Dear colleague,

A saturated feedback loop can run a hardening resonator at a phase where its frequency does not respond, to first order, to small errors in feedback phase. Here is the calculation for your double-ended tuning fork, posed as a problem.

PROBLEM

The two tines move in antiphase, each with midpoint displacement x, and only this mode is kept. The model has these assumed parameters:

modal mass of both tines: m = 3 × 10⁻¹¹ kg
small-amplitude frequency: f₀ = 500 kHz
quality factor: Q = 10000
cubic stiffness: k₃ = 10¹³ N/m³ (positive, hence hardening)

The saturated amplifier supplies a force of constant amplitude F = 1.05 F_c, where F_c is the bifurcation threshold. The displacement lags the force by Δ, set by a phase shifter, with 0 < Δ < π.

(a) Find F_c and F.
(b) Find each Δ at which the frequency is stationary against feedback phase, with the amplitude and frequency there.
(c) Find the frequency change when Δ rises by 1°, and when F rises by 1 % at fixed Δ. Which point responds less to the drive?

SOLUTION

1. Amplitude and frequency

Let ω₀ = 2πf₀ and γ = ω₀/Q. The equation of motion is

m ẍ + mγ ẋ + mω₀² x + k₃x³ = F cos(φ + Δ), with x = a cos φ and φ̇ = ω.

I assume γ ≪ ω₀ and |ω − ω₀| ≪ ω₀, drop the third harmonic, and take a and ω to vary slowly. Since cos³φ contains (3/4) cos φ, the sin φ and cos φ parts give

2ȧ + γa = F sin Δ/(mω₀)
2mω₀(ω − ω₀) = (3/4)k₃a² − (F/a) cos Δ.

With F and Δ held, a deviation in a decays as exp(−γt/2), so the steady amplitude is stable:

a = (F/K) sin Δ, where K = mγω₀ = 0.0296 N/m.

Inserting this in the second equation gives

ω − ω₀ = (γ/2)[B sin²Δ − cot Δ], B = 3k₃F²/(4K³).

B is dimensionless.

2. The stationary phase

For phase errors that vary slowly compared with the decay time 2/γ, the steady relation applies at each instant. Its slope is

dω/dΔ = (γ/2)[2B sin Δ cos Δ + 1/sin²Δ].

This vanishes when cos Δ < 0 and

B sin³Δ |cos Δ| = 1/2.

Between π/2 and π, sin³Δ |cos Δ| rises until tan²Δ = 3, then falls. Its maximum is 3√3/16, at Δ = 2π/3 = 120°. A solution therefore first appears at B_c = 8/(3√3).

Below B_c, ω rises monotonically with Δ, so each drive frequency has one steady state. Above B_c, ω(Δ) has a maximum and a minimum, and the frequencies between them have three steady states. Hence B_c marks the bifurcation threshold:

F_c² = 32K³/(9√3 k₃).

Since B/B_c = (F/F_c)², the stationary condition becomes

(F/F_c)² sin³Δ |cos Δ| = 3√3/16, Δ > π/2.

3. Part (a)

F_c = 2.31 nN
F = 1.05 F_c = 2.42 nN, so B = 1.70.

4. Part (b)

Above threshold the condition has one root on each side of 2π/3. Solving it numerically gives

Point 1: Δ₁ = 111.4°
a₁ = (F/K) sin Δ₁ = 76.2 nm
f₁ − f₀ = (f₀/2Q)[B sin²Δ₁ − cot Δ₁] = 46.6 Hz

Point 2: Δ₂ = 129.1°
a₂ = (F/K) sin Δ₂ = 63.5 nm
f₂ − f₀ = (f₀/2Q)[B sin²Δ₂ − cot Δ₂] = 45.9 Hz

At either point the second derivative reduces to

d²ω/dΔ² = γB(4 cos²Δ − 1).

It is negative at Δ₁, a frequency maximum, and positive at Δ₂, a minimum. At threshold the two points merge at 2π/3, where this derivative also vanishes.

At which feedback phases does the frequency stop responding to small phase errors? The plot shows f − f₀ against Δ for F = F_c and F = 1.05 F_c, with f₀ = 500 kHz and Q = 10000 held fixed. At threshold the curve has a single level point, at 120°; at the stronger drive it has a maximum at Δ₁ and a shallow minimum at Δ₂.

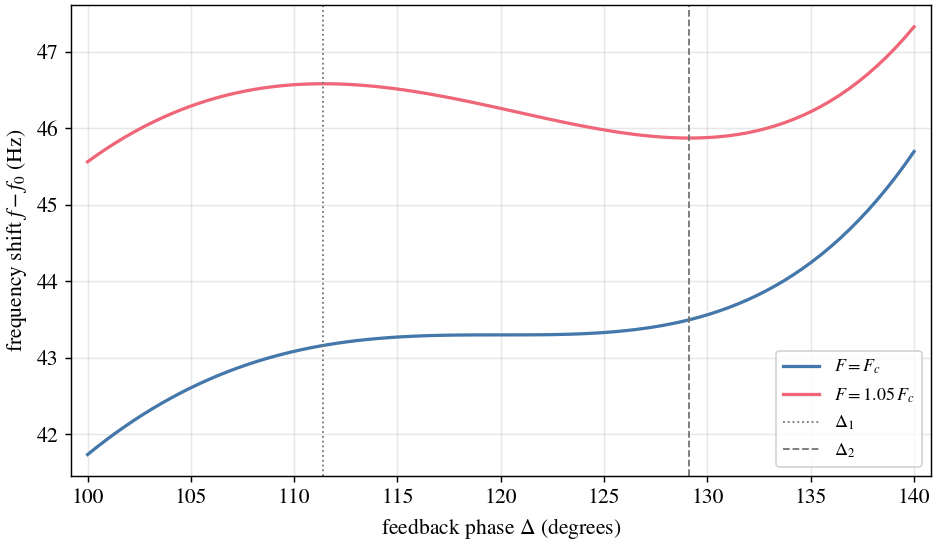

5. Part (c)

Evaluating the frequency formula before and after the 1° increase gives

at Δ₁: −5.86 mHz
at Δ₂: 8.04 mHz
at Δ = π/2, for comparison: 423 mHz.

Both stationary points reduce the magnitude of the shift to less than a twentieth of its value at π/2.

The drive still matters. Because B ∝ F², a small change δF at fixed Δ gives

δf = (f₀/Q) B sin²Δ (δF/F).

For δF/F = 1 % this is

at Δ₁: 0.736 Hz
at Δ₂: 0.511 Hz.

Since sin²Δ falls beyond π/2, point 2 responds less to the drive. Set the phase shifter to Δ₂ = 129.1°: there the first-order response to feedback phase is zero, and the response to drive amplitude is the smaller of the two.